## Problem: the phase angle of a 1s2s triplet in Li⁺

The two electrons of Li⁺ have parallel spins ($M_S=1$) and singly occupy two real, orthonormal Kohn-Sham orbitals, 1s and 2s. The nucleus is held fixed. As a model, the Kohn-Sham potential is a Coulomb potential with an assumed effective charge number $\zeta=$ 2.8:

$$v(r)=-\frac{\zeta e^2}{4\pi\varepsilon_0 r}.$$

With the pure number $x=\zeta r/a_0$, its two lowest s orbitals are

$$\varphi_1=\Big(\frac{\zeta}{a_0}\Big)^{3/2}\frac{e^{-x}}{\sqrt{\pi}},\qquad
\varphi_2=\Big(\frac{\zeta}{a_0}\Big)^{3/2}\frac{(1-x/2)\,e^{-x/2}}{\sqrt{8\pi}}.$$

The density is $n=\varphi_1^2+\varphi_2^2$, and the phase angle $\theta$ is defined by

$$\varphi_1=\sqrt n\cos\theta,\qquad \varphi_2=\sqrt n\sin\theta .$$

Here $m$ is the electron mass, $a_0$ the Bohr radius and $E_h=\hbar^2/(m a_0^2)$ the hartree. Angles are in radians unless degrees are stated.

**(a)** Find $\theta$ at the nucleus, at the node of $\varphi_2$ and far away.
**(b)** Derive the differential equation for $\theta$ and obtain from it the gap $\Delta=\varepsilon_2-\varepsilon_1$.
**(c)** Split the non-interacting kinetic energy $T_s$ into its von Weizsäcker part $T_W$ and its phase part $T_\theta$.
**(d)** At fixed density, the angle is changed by $\epsilon\,e^{-x}$ with $\epsilon=$ 0.01. Find the first-order changes of the kinetic energy and of the population of $\varphi_2$, and interpret their ratio.

## Solution, as comments on the steps

### Comment 1. On "define the angle": is it smooth?

The pair $(\varphi_1,\varphi_2)$ is a vector in a plane, with length $\sqrt n$ and polar angle $\theta$. Since $\varphi_1>0$ at every finite $r$, the density has no zero there, and one smooth branch serves for all radii:

$$\theta=\arctan\frac{\varphi_2}{\varphi_1}=\arctan\!\Big[\frac{(1-x/2)\,e^{x/2}}{\sqrt8}\Big],\qquad -\frac{\pi}{2}<\theta<\frac{\pi}{2}.$$

**Answer (a).** At the nucleus $\theta=\arctan(1/\sqrt8)=$ 19.5°. At the node, $x=2$, so $\theta=0$ at $r=2a_0/\zeta=$ 37.8 pm. As $r\to\infty$, $\theta\to-90$°. A node of $\varphi_2$ is thus an ordinary point of $\theta$.

How does the phase angle get from its value at the nucleus to its limit far away? The plot shows $\theta$ against $x=\zeta r/a_0$, a scale on which the curve is the same for every $\zeta$. The angle falls steadily, passes smoothly through zero at the node of $\varphi_2$, and makes most of its descent just outside it.

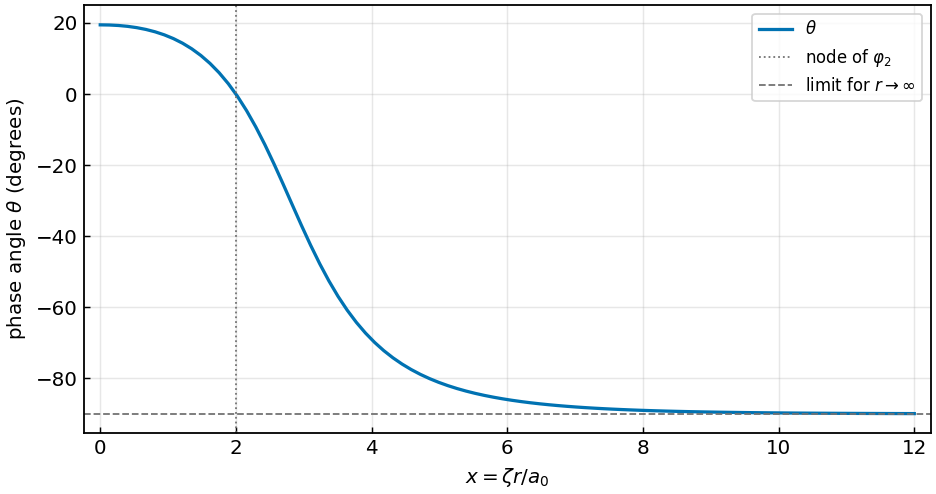

### Comment 2. On "the kinetic energy separates": where do the cross terms go?

Differentiate both orbitals:

$$\nabla\varphi_1=\cos\theta\,\nabla\sqrt n-\sqrt n\sin\theta\,\nabla\theta,$$
$$\nabla\varphi_2=\sin\theta\,\nabla\sqrt n+\sqrt n\cos\theta\,\nabla\theta .$$

In the sum of squares the cross terms have opposite signs and cancel. What remains is

$$|\nabla\varphi_1|^2+|\nabla\varphi_2|^2=|\nabla\sqrt n|^2+n|\nabla\theta|^2 .$$

Multiplying by $\hbar^2/2m$ and integrating gives

$$T_s=T_W+T_\theta,\qquad T_W=\frac{\hbar^2}{8m}\int\frac{|\nabla n|^2}{n}\,d^3r,\qquad
T_\theta=\frac{\hbar^2}{2m}\int n|\nabla\theta|^2\,d^3r .$$

Each orbital holds one electron, so no further occupation factor appears. Since $T_\theta\ge0$, this also shows $T_s\ge T_W$ for the pair.

### Comment 3. On "from the Kohn-Sham equations": which combination?

The equations are

$$-\frac{\hbar^2}{2m}\nabla^2\varphi_i+v\varphi_i=\varepsilon_i\varphi_i,\qquad i=1,2.$$

Multiply the second by $\varphi_1$, the first by $\varphi_2$, and subtract. The potential drops out:

$$\varphi_1\nabla^2\varphi_2-\varphi_2\nabla^2\varphi_1=-\frac{2m\Delta}{\hbar^2}\,\varphi_1\varphi_2 .$$

The left side is the divergence of $\varphi_1\nabla\varphi_2-\varphi_2\nabla\varphi_1$. Inserting the gradients of Comment 2, the terms in $\nabla\sqrt n$ cancel and this vector equals $n\nabla\theta$. On the right, $2\varphi_1\varphi_2=n\sin2\theta$. Hence

$$\boxed{\;\nabla\cdot(n\nabla\theta)=-\frac{m\Delta}{\hbar^2}\,n\sin2\theta\;}$$

In Hartree atomic units, $\hbar=m=1$, the prefactor is $-\Delta$. The factor 2 of the kinetic operator has been absorbed by the double angle.

### Comment 4. On "insert the orbitals": reading off the gap

The flux is found most quickly from $n\nabla\theta=\varphi_1^2\,\nabla(\varphi_2/\varphi_1)$. The derivative of the ratio is

$$\frac{d}{dx}\frac{(1-x/2)e^{x/2}}{\sqrt8}=-\frac{x\,e^{x/2}}{4\sqrt8}.$$

Measure the density in units of $(\zeta/a_0)^3$, writing $n=(\zeta/a_0)^3\nu(x)$. Then

$$\nu\frac{d\theta}{dx}=-\frac{x\,e^{-3x/2}}{4\sqrt8\,\pi},$$

$$\frac1{x^2}\frac{d}{dx}\Big(x^2\nu\frac{d\theta}{dx}\Big)=-\frac{3}{4\sqrt8\,\pi}\Big(1-\frac x2\Big)e^{-3x/2}.$$

The source term contains

$$\nu\sin2\theta=\frac{2}{\sqrt8\,\pi}\Big(1-\frac x2\Big)e^{-3x/2}.$$

The two functions of $x$ are proportional, with ratio $-3/8$ at every radius. Each pair of gradients carries $(\zeta/a_0)^2$, so $m\Delta/\hbar^2=\tfrac38(\zeta/a_0)^2$.

**Answer (b).**

$$\Delta=\frac38\,\zeta^2E_h=\text{80.0 eV}.$$

This agrees with the Coulomb levels $\varepsilon_1=-\zeta^2E_h/2$ and $\varepsilon_2=-\zeta^2E_h/8$. It is the gap of the model potential.

### Comment 5. On "evaluate the two parts": one integral and one theorem

Using the flux of Comment 4 and $\nu=[e^{-2x}+\tfrac18(1-x/2)^2e^{-x}]/\pi$, the phase part becomes

$$T_\theta=\zeta^2E_h\int_0^\infty\frac{x^4e^{-x}}{8\,[\,8+(1-x/2)^2e^{x}\,]}\,dx .$$

The integral is the pure number 0.08911. For the total, the virial theorem for a bound state in a Coulomb potential gives a kinetic energy $-\varepsilon_i$ per orbital, so

$$T_s=\Big(\frac12+\frac18\Big)\zeta^2E_h=\frac58\,\zeta^2E_h .$$

**Answer (c).**

| Part | Energy in eV | Share of $T_s$ in % |
|---|---:|---:|
| $T_W$ | 114.3 | 85.7 |
| $T_\theta$ | 19.01 | 14.3 |
| $T_s$ | 133.3 | 100 |

Direct integration of the von Weizsäcker expression gives the same $T_W$ as the difference $T_s-T_\theta$.

### Comment 6. On "the gap is a multiplier": a multiplier of what?

Hold $n$ fixed and replace $\theta$ by $\theta+\epsilon g$, where $g$ is smooth and bounded and the flux $n\nabla\theta$ decays fast enough for surface terms to vanish. To first order in $\epsilon$,

$$\delta T_s=\epsilon\frac{\hbar^2}{m}\int n\nabla\theta\cdot\nabla g\,d^3r
=-\epsilon\frac{\hbar^2}{m}\int g\,\nabla\cdot(n\nabla\theta)\,d^3r
=\epsilon\Delta\int g\,n\sin2\theta\,d^3r .$$

The population $N_2=\int n\sin^2\theta\,d^3r$ changes by

$$\delta N_2=\epsilon\int g\,n\sin2\theta\,d^3r .$$

Therefore $\delta T_s=\Delta\,\delta N_2$. The gap is the kinetic price, at fixed density, of moving population from $\varphi_1$ to $\varphi_2$. One normalisation condition is enough here, because $N_1+N_2=2$ is already contained in $n$.

For $g=e^{-x}$ the integrals are elementary:

$$\delta N_2=\epsilon\sqrt8\int_0^\infty x^2\Big(1-\frac x2\Big)e^{-5x/2}dx=\frac{64\sqrt2}{625}\,\epsilon,$$

$$\delta T_s=\epsilon\,\frac{\zeta^2E_h}{\sqrt8}\int_0^\infty x^3e^{-5x/2}dx=\frac{24\sqrt2}{625}\,\epsilon\,\zeta^2E_h .$$

**Answer (d).** The population of $\varphi_2$ rises by 0.00145 electrons and the kinetic energy by 116 meV. Their ratio is 80.0 eV per electron, the gap found in (b).

### Comment 7. On "fixed by normalisation": what about orthogonality?

Suppose that $n$ is given and $\theta$ is sought. Normalisation alone does not select the orbitals: $\theta=\pi/4$ with $\Delta=0$ solves the boxed equation and gives $N_1=N_2=1$, but then $\varphi_1=\varphi_2$. The two conditions needed are

$$\int n\cos2\theta\,d^3r=0\quad(\text{equal norms}),\qquad \int n\sin2\theta\,d^3r=0\quad(\text{orthogonality}).$$

Making $T_\theta$ stationary under both, with multipliers $\lambda$ for $N_2$ and $\mu$ for the overlap $\tfrac12\int n\sin2\theta\,d^3r$, gives

$$-\frac{\hbar^2}{m}\nabla\cdot(n\nabla\theta)=n\,(\lambda\sin2\theta+\mu\cos2\theta)=\Lambda\,n\sin(2\theta+\delta),$$

where $\Lambda=\sqrt{\lambda^2+\mu^2}$, $\lambda=\Lambda\cos\delta$ and $\mu=\Lambda\sin\delta$. Shift the angle by the constant $\delta/2$. This rotates the two orbitals among themselves and leaves $n$, $T_\theta$ and the pair of conditions unchanged. The second multiplier disappears, and the boxed equation returns with $\Delta=\Lambda$.

The value $\Lambda=0$ is excluded for a bounded angle. Multiplying $\nabla\cdot(n\nabla\theta)=0$ by $\theta$ and integrating would give $\int n|\nabla\theta|^2d^3r=0$, hence a constant $\theta$. A constant angle cannot make both $\cos2\theta$ and $\sin2\theta$ vanish.

### Comment 8. On "the gap follows": a formula without the potential

Choose $g=\theta$ in Comment 6. This is allowed because the angle is bounded, and it gives

$$\Delta=\frac{2T_\theta}{\displaystyle\int n\,\theta\sin2\theta\,d^3r}.$$

On the branch of Comment 1, $\theta\sin2\theta\ge0$, so the formula yields $\Delta>0$. For the model ion the denominator is 0.4752, and with $T_\theta=$ 19.01 eV the quotient is 80.0 eV. The density and its phase angle thus return the gap of (b) without the potential being used again.